The dispersive Hamiltonian of a spin qubit in a resonator

1. Model and conventions

A spin qubit in a silicon double quantum dot is modelled as one electron with one orbital state in each dot, the two orbitals having equal energy. All frequencies are angular. The Pauli matrices τ act on the orbital motion: τ_z = −1 and +1 label the bonding and antibonding states |−⟩ and |+⟩, and τ_x = ±1 labels the dot that holds the electron. The Pauli matrices s act on the spin, with s_z = +1 for |↑⟩. The dot Hamiltonian is

H_dot = (ħ/2)(Ω τ_z + ω_Z s_z + β τ_x s_x).   (1)

Here Ω is the tunnel splitting, ω_Z is the Zeeman splitting in a uniform magnetic field, and β describes a transverse magnetic field with opposite signs in the two dots. We take Ω > ω_Z > 0 and β > 0. One resonator mode of frequency ω_c, with [a, a†] = 1, adds the energy ħω_c a†a. Its electric field shifts the two dots oppositely in energy, which gives the coupling ħg_c τ_x(a + a†) with g_c > 0.

Equation (1) couples |−↓⟩ with |+↑⟩, and |−↑⟩ with |+↓⟩. The first pair has the energies ±ħΩ₊/2 and the second ±ħΩ₋/2, where Ω± = √[(Ω ± ω_Z)² + β²]. Define acute angles by tan φ± = β/(Ω ± ω_Z). The lower states of the two pairs form the qubit:

|g⟩ = cos(φ₊/2)|−↓⟩ − sin(φ₊/2)|+↑⟩,
|e⟩ = −cos(φ₋/2)|−↑⟩ + sin(φ₋/2)|+↓⟩.   (2)

The operator τ_x has no diagonal elements in these states, and ⟨e|τ_x|g⟩ = sin Φ with Φ = (φ₊ + φ₋)/2. The qubit frequency and the spin–photon coupling are therefore

ω_a = (Ω₊ − Ω₋)/2,   g = g_c sin Φ.   (3)

Write P_e = |e⟩⟨e|, P_g = |g⟩⟨g|, σ_z = P_e − P_g, σ₊ = |e⟩⟨g| and σ₋ = |g⟩⟨e|. The state |e,n⟩ or |g,n⟩ has n photons, and n̂ = a†a.

Three premises fix the problem. The two upper dot levels are dropped. The terms a†σ₊ and aσ₋ of the coupling are dropped (the rotating-wave approximation). The system is closed, with constant parameters and no drive. What remains is the Jaynes–Cummings Hamiltonian

H = H₀ + V,
H₀ = ħω_c a†a + ħω_a σ_z/2,   V = ħg(aσ₊ + a†σ₋).   (4)

The detuning Δ = ω_a − ω_c may have either sign but must not vanish. We define

λ = g/Δ,   χ = g²/Δ,   K = g⁴/Δ³,   n_crit = Δ²/(4g²).   (5)

Both χ and K have the sign of Δ. Orders in g are counted at fixed Δ and fixed photon number.

2. First derivation: the Schrieffer–Wolff transformation

We seek a unitary transformation that removes V order by order in g. If S is anti-Hermitian, exp(S) is unitary, and the transformed Hamiltonian has the spectrum of H. The Baker–Campbell–Hausdorff expansion gives

H′ = exp(S) H exp(−S) = H + [S, H] + (1/2!)[S, [S, H]] + …   (6)

For S of first order in g, the first-order part of H′ is V + [S, H₀]. It vanishes if

[S, H₀] = −V.   (7)

The generator

Introduce the operators

X₊ = aσ₊ + a†σ₋,   X₋ = aσ₊ − a†σ₋,   N = a†a + P_e.

X₊ is Hermitian, X₋ is anti-Hermitian, and V = ħgX₊. The excitation number N commutes with σ_z, with H₀ and with X±, because aσ₊ and a†σ₋ each exchange one photon for one qubit excitation.

The operator aσ₊ removes the energy ħω_c and adds ħω_a, so [H₀, aσ₊] = ħΔ aσ₊. Taking the adjoint gives [H₀, a†σ₋] = −ħΔ a†σ₋. Next, σ₊σ₋ = P_e and σ₋σ₊ = P_g give

[aσ₊, a†σ₋] = aa†P_e − a†aP_g = (n̂ + 1)P_e − n̂P_g = Nσ_z.

Together with [σ±, σ_z] = ∓2σ±, these relations yield the three commutators needed:

[X₋, H₀] = −ħΔX₊,   [X₋, X₊] = 2Nσ_z,   [X₋, σ_z] = −2X₊.   (8)

By the first of them, condition (7) is met by

S = λX₋ = (g/Δ)(aσ₊ − a†σ₋).   (9)

The series

Put C₀ = V and C_k = [S, C_(k−1)], so that C_k is of order g^(k+1). In (6) the k-fold commutator with V contributes C_k/k!. By (7), the (k + 1)-fold commutator with H₀ contributes −C_k/(k + 1)!, which is of the same order. Their sum is kC_k/(k + 1)!, and hence

H′ = H₀ + C₁/2 + C₂/3 + C₃/8 + O(g⁵).   (10)

Since N commutes with X₋, each C_k follows from the preceding one by (8):

C₁ = ħgλ[X₋, X₊] = 2ħχNσ_z,
C₂ = 2ħχλN[X₋, σ_z] = −4ħχλNX₊,
C₃ = −4ħχλ²N[X₋, X₊] = −8ħKN²σ_z.   (11)

The last line uses χλ² = K.

Second order

The second-order term is C₁/2 = ħχNσ_z. Because P_eσ_z = P_e = (σ_z + 1)/2, we have Nσ_z = a†aσ_z + σ_z/2 + 1/2. Adding H₀ gives the dispersive Hamiltonian

H_disp = ħω_c a†a + ħ(ω_a + χ)σ_z/2 + ħχ a†aσ_z + ħχ/2.   (12)

The constant ħχ/2 drops out of every transition frequency. It is kept here so that the energies of the two derivations can be compared term by term.

Third and fourth order

Inserting all of (11) into (10) gives

H′ = H₀ + ħχNσ_z − (4/3)ħχλNX₊ − ħKN²σ_z + O(g⁵).   (13)

The third-order term is off-diagonal and has the form of V, with a coefficient that depends on N. A second transformation, with the generator

S₃ = −(4/3)λ³NX₋,

removes it. Indeed (8) and Δλ³ = χλ give [S₃, H₀] = (4/3)ħχλNX₊, which cancels that term. The other terms of (13) start at order g², so their commutators with S₃ are of fifth or higher order, and the double commutator with H₀ is of sixth order. The second- and fourth-order terms are thus unchanged.

By (8), commutation with X₋ turns σ_z into X₊ and X₊ into σ_z, apart from factors that depend on N. All odd orders are therefore proportional to X₊ and can be removed in turn, while the even orders are diagonal. The result is

H_eff = H₀ + ħχNσ_z − ħKN²σ_z + O(g⁶).   (14)

To display the photon dependence of the fourth-order term, use N²σ_z = (n̂ + 1)²P_e − n̂²P_g and then n̂² = a†²a² + n̂:

−ħKN²σ_z = −ħK[(n̂² + n̂ + 1/2)σ_z + n̂ + 1/2]
= −ħK a†²a²σ_z − ħK(2σ_z + 1)a†a − ħK(σ_z + 1)/2.   (15)

The term in a†²a² is a Kerr term, an interaction between pairs of photons. Its coefficient has the size g⁴/|Δ|³ and opposite signs for the two qubit states. The other two terms correct the resonator and qubit frequencies of (12).

The eigenstates of H are obtained by applying the inverse transformation to the product states. To first order in λ the inverse is 1 − S, so these dressed states, marked by the subscript d, are

|e,n⟩_d = |e,n⟩ + λ√(n + 1) |g,n+1⟩,
|g,n⟩_d = |g,n⟩ − λ√n |e,n−1⟩.   (16)

3. Second derivation: the secular equation

The second route starts again from (4) and finds the spectrum in closed form before anything is expanded.

Blocks and eigenvalues

V annihilates |g,0⟩, which is therefore an eigenstate with energy −ħω_a/2. For each integer m ≥ 1,

V|e,m−1⟩ = ħg√m |g,m⟩,   V|g,m⟩ = ħg√m |e,m−1⟩.

Each such pair spans an invariant subspace, and the pairs together with |g,0⟩ span the whole state space. The unperturbed energies of the pair are ħω_c(m − 1/2) ± ħΔ/2. In the ordered basis |e,m−1⟩, |g,m⟩, with matrices written row by row, H is ħω_c(m − 1/2) times the unit matrix plus ħM_m, where

M_m = [[Δ/2, g√m], [g√m, −Δ/2]].   (17)

The secular equation det(M_m − ε) = 0 reads ε² = Δ²/4 + g²m. Its roots are

ε = ±(Δ/2) r_m,   r_m = √(1 + m/n_crit).   (18)

The factor Δ is kept with its sign. The upper root then tends to Δ/2 for g → 0 and belongs to the state that grows out of |e,m−1⟩, whichever sign Δ has. The roots differ by at least |Δ|, so they do not cross as g is increased, and this labelling is unambiguous.

Put m = n + 1 for the upper root and m = n for the lower one. The energies of the states that grow out of |e,n⟩ and |g,n⟩ are

E_e(n) = ħω_c(n + 1/2) + (ħΔ/2) r_(n+1),
E_g(n) = ħω_c(n − 1/2) − (ħΔ/2) r_n.   (19)

With r₀ = 1, the second line gives −ħω_a/2 at n = 0 and so includes the unpaired state.

Expansion

Let x = m/n_crit = 4g²m/Δ². The binomial series of r_m = √(1 + x) gives

(Δ/2) r_m = Δ/2 + χm − Km² + 2g⁶m³/Δ⁵ − …

Inserting this in (19) and using ω_c + Δ = ω_a, we find

E_e(n)/ħ = ω_c n + ω_a/2 + χ(n + 1) − K(n + 1)² + O(g⁶),
E_g(n)/ħ = ω_c n − ω_a/2 − χn + Kn² + O(g⁶).   (20)

From the spectrum to an operator

Define θ_m by tan θ_m = 2λ√m with |θ_m| < π/2, so that cos θ_m = 1/r_m. Then M_m is (Δ/2)r_m times the matrix [[cos θ_m, sin θ_m], [sin θ_m, −cos θ_m]]. The eigenvectors of this matrix for the eigenvalues +1 and −1 are

|e,m−1⟩_d = cos(θ_m/2)|e,m−1⟩ + sin(θ_m/2)|g,m⟩,
|g,m⟩_d = −sin(θ_m/2)|e,m−1⟩ + cos(θ_m/2)|g,m⟩.   (21)

Together with |g,0⟩ they form an orthonormal basis. The operator W that maps each of them to the product state of the same label is therefore unitary, and WHW† is diagonal in the product basis:

WHW† = E_e(n̂)P_e + E_g(n̂)P_g
= [E_e(n̂) + E_g(n̂)]/2 + σ_z[E_e(n̂) − E_g(n̂)]/2.

Taking the half sum and the half difference of (20) gives

WHW†/ħ = ω_c n̂ + χ/2 − K(n̂ + 1/2)
+ σ_z[ω_a/2 + χ(n̂ + 1/2) − K(n̂² + n̂ + 1/2)] + O(g⁶).   (22)

The terms up to order g² are the dispersive Hamiltonian (12), including its constant. The terms in K are the fourth-order correction (15).

Convergence and error

The function √(1 + x) has a branch point at x = −1, so its power series has radius of convergence 1. The expansion of the energies of block m converges for m < n_crit and diverges for m > n_crit. The ratio of the fourth-order term to the second-order term has the magnitude Km²/(χm) = m/(4n_crit).

For x ≥ 0 the second and third derivatives of √(1 + x) are largest in magnitude at x = 0. By Taylor's theorem the error of each truncation is then bounded by the first omitted term. An energy of block m calculated from (12) is in error by at most ħ|K|m². With the term (15) included, the error is at most 2ħg⁶m³/|Δ|⁵.

The relative error follows from r_m − 1 = x/(1 + r_m). The two levels of the block are displaced from their unperturbed positions by ±ħ times

(Δ/2)(r_m − 1) = 2χm/(1 + r_m).   (23)

The second-order value χm exceeds this in magnitude by the fraction (r_m − 1)/2, which is at most m/(4n_crit). At m = n_crit the fraction is (√2 − 1)/2, or 20.7 %. A small relative error thus requires m ≪ n_crit, where m = n for the qubit state g and m = n + 1 for the state e.

Agreement of the transformations

In block m the operator X₋ is √m times the matrix [[0, 1], [−1, 0]], which generates plane rotations. The rotation (21) can therefore be written as

W = exp[θ_m X₋/(2√m)],
θ_m/(2√m) = λ − (4/3)λ³m + O(λ⁵).   (24)

The two terms of the exponent are S and S₃. The routes thus agree on the states as well as on the energies, and (21) reduces to (16) at first order.

4. Readout of the model dot

Equation (12) can be grouped in two ways. Collecting the terms in σ_z gives the qubit frequency ω_a + χ(2n + 1), which contains a shift χ in the vacuum and a shift 2χ per photon. Collecting the terms in a†a gives the resonator frequency ω_c + χσ_z, which carries the information on the qubit state.

At fourth order the resonator frequency depends on the photon number. By (20), the frequencies of the step from n to n + 1 photons are

ω_e(n) = ω_c + χ − K(2n + 3),
ω_g(n) = ω_c − χ + K(2n + 1).   (25)

Let χ_n = [ω_e(n) − ω_g(n)]/2 be half their separation. Equation (25) gives χ_n = χ − 2(n + 1)K to fourth order. The closed form (19) gives

χ_n = (Δ/4)(r_(n+2) − r_n) = 2χ/(r_n + r_(n+2)).   (26)

Since r_n grows with n, each added photon reduces the magnitude of the separation.

Take as assumed parameters of the model Ω/2π = 10 GHz, ω_Z/2π = 6.2 GHz, β/2π = 1 GHz, g_c/2π = 50 MHz and ω_c/2π = 6 GHz. Equation (3) gives ω_a/2π = 6.151 GHz and g/2π = 7.94 MHz. The detuning is Δ/2π = 151 MHz, so that λ = 0.0527. The model then has

χ/2π = 418 kHz,   K/2π = 1.16 kHz,   n_crit = 90.1.

The values of χ_n/2π, which (12) would make independent of n, are as follows.

n = 0: 416 kHz from (26), 416 kHz to fourth order
n = 5: 405 kHz from (26), 404 kHz to fourth order
n = 20: 377 kHz from (26), 370 kHz to fourth order
n = 80: 304 kHz from (26), 230 kHz to fourth order

The photon number n is varied continuously in the figure, which shows χ_n/2π for the model dot at fixed g/2π = 7.94 MHz and Δ/2π = 151 MHz. The closed form (26) falls steadily below the constant value χ given by (12). The fourth-order line follows it for n ≪ n_crit but descends too steeply, and lies well below it by the time n reaches n_crit = 90.1.

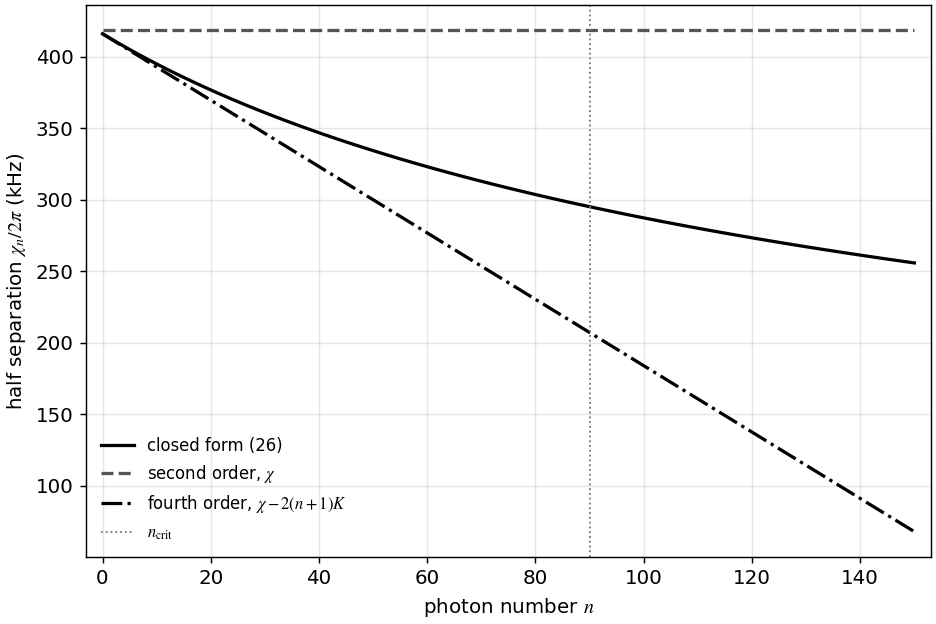

H_disp commutes with σ_z, so it leaves the populations of the dressed qubit states constant while the field evolves. Let the field start, in the dressed basis, in a coherent state of amplitude α and mean photon number n̄ = |α|². Under (12) it remains coherent, with amplitude α exp[−i(ω_c ± χ)t] for the qubit states e and g. Two coherent states of amplitudes α₁ and α₂ have an overlap of modulus exp(−|α₁ − α₂|²/2). The two field states therefore overlap by

exp(−2n̄ sin²χt).   (27)

The first minimum, exp(−2n̄), is reached at t = π/(2|χ|). For the model dot this time is 598 ns, and with n̄ = 4 the overlap is 3.4 × 10⁻⁴.

The energy error found in Section 3 produces a phase error of at most |K|m²t in block m. At the time of the minimum this bound is πm²/(8n_crit), which is 0.070 rad for m = 4. Keeping the phases of (12) accurate for that long thus calls for m² ≪ n_crit, a stronger condition than the one for the level shifts.

5. What each route assumes

Common premises

Both routes start from (4). They assume two qubit levels, one mode, the rotating-wave approximation, constant parameters, no damping or drive, and Δ ≠ 0. Both give a Hamiltonian in a transformed basis, so the operators a†a and σ_z in (12) label dressed states. By (21), a dressed state of block m contains the opposite bare qubit state with probability

sin²(θ_m/2) = (1 − 1/r_m)/2 ≤ m/(4n_crit).

Identifying the dressed with the bare qubit state therefore rests on the same condition m ≪ n_crit.

The Schrieffer–Wolff route

This route assumes from the outset that the terms can be ordered by powers of g. In block m the generator (9) has the eigenvalues ±iλ√m, so the expansion parameter is |λ|√m = (1/2)√(m/n_crit). Because m is unbounded, a small λ does not make S small on the whole state space. The states considered must be confined to excitation numbers with m ≪ n_crit. The commutators supply the coefficients of the series, whereas its radius of convergence and the error bounds were obtained from (18).

The conservation of N shortened the algebra, but the method does not require it. Let H₀ have nondegenerate eigenstates |j⟩ with energies E_j, and let V be any perturbation with no diagonal elements. Condition (7) is solved, and the second-order level shift is given, by

S_jk = V_jk/(E_j − E_k),
⟨j|C₁|j⟩/2 = Σ_k |V_jk|²/(E_j − E_k),   (28)

with k ≠ j and on the premise |S_jk| ≪ 1.

We can therefore restore the upper dot levels and the counter-rotating terms by taking V = ħg_c τ_x(a + a†). Let ω_pq be the energy of dot state p minus that of dot state q, divided by ħ. The state p with n photons is coupled to q with n + 1 photons, with weight n + 1 and denominator ħ(ω_pq − ω_c). It is also coupled to q with n − 1 photons, with weight n and denominator ħ(ω_pq + ω_c). The coefficient of ħn in (28) is the shift of the resonator frequency:

δω_p = g_c² Σ_q |⟨q|τ_x|p⟩|² [1/(ω_pq − ω_c) + 1/(ω_pq + ω_c)].   (29)

The operator τ_x maps each of the two pairs of states coupled by (1) into the other pair. Since τ_x² = 1, its squared matrix elements from any state sum to 1. Besides their mutual element sin Φ, the state |g⟩ is therefore coupled to the level at ħΩ₋/2, and |e⟩ to the level at ħΩ₊/2, each with squared element cos²Φ. Both transitions have the frequency ω_b = (Ω₊ + Ω₋)/2. With the upper sign for e and the lower for g, (29) becomes

δω = δ ± [g²/Δ + g²/(ω_a + ω_c)],
δ = −2g_c² cos²Φ ω_b/(ω_b² − ω_c²).   (30)

At second order the upper levels shift the resonator by the same amount δ for both qubit states and leave the separation of the two frequencies unchanged. The counter-rotating terms change χ by the fraction Δ/(ω_a + ω_c), so the rotating-wave value of χ requires |Δ| ≪ ω_a + ω_c. For the model dot δ/2π = −749 kHz, and the fraction is 1.24 %.

The secular-equation route

This route assumes that H conserves N and that each block holds no more than two states. It needs no small parameter up to (19): those energies, the states (21) and the separation (26) hold for (4) at any g and any n, including n > n_crit. Smallness enters when the square root is expanded, and the branch point of that root fixes n_crit.

The route depends on the block structure. If the counter-rotating terms are kept, |g,0⟩ is coupled to |e,1⟩, this state to |g,2⟩, and so on without end, so the secular equation is no longer a quadratic. The correction (30) consequently comes from the first route, and the behaviour near and beyond n_crit from the second. Under the common premises, and for n + 1 ≪ n_crit, both give the Hamiltonian (12) with χ = g²/Δ and the Kerr correction (15) with K = g⁴/Δ³.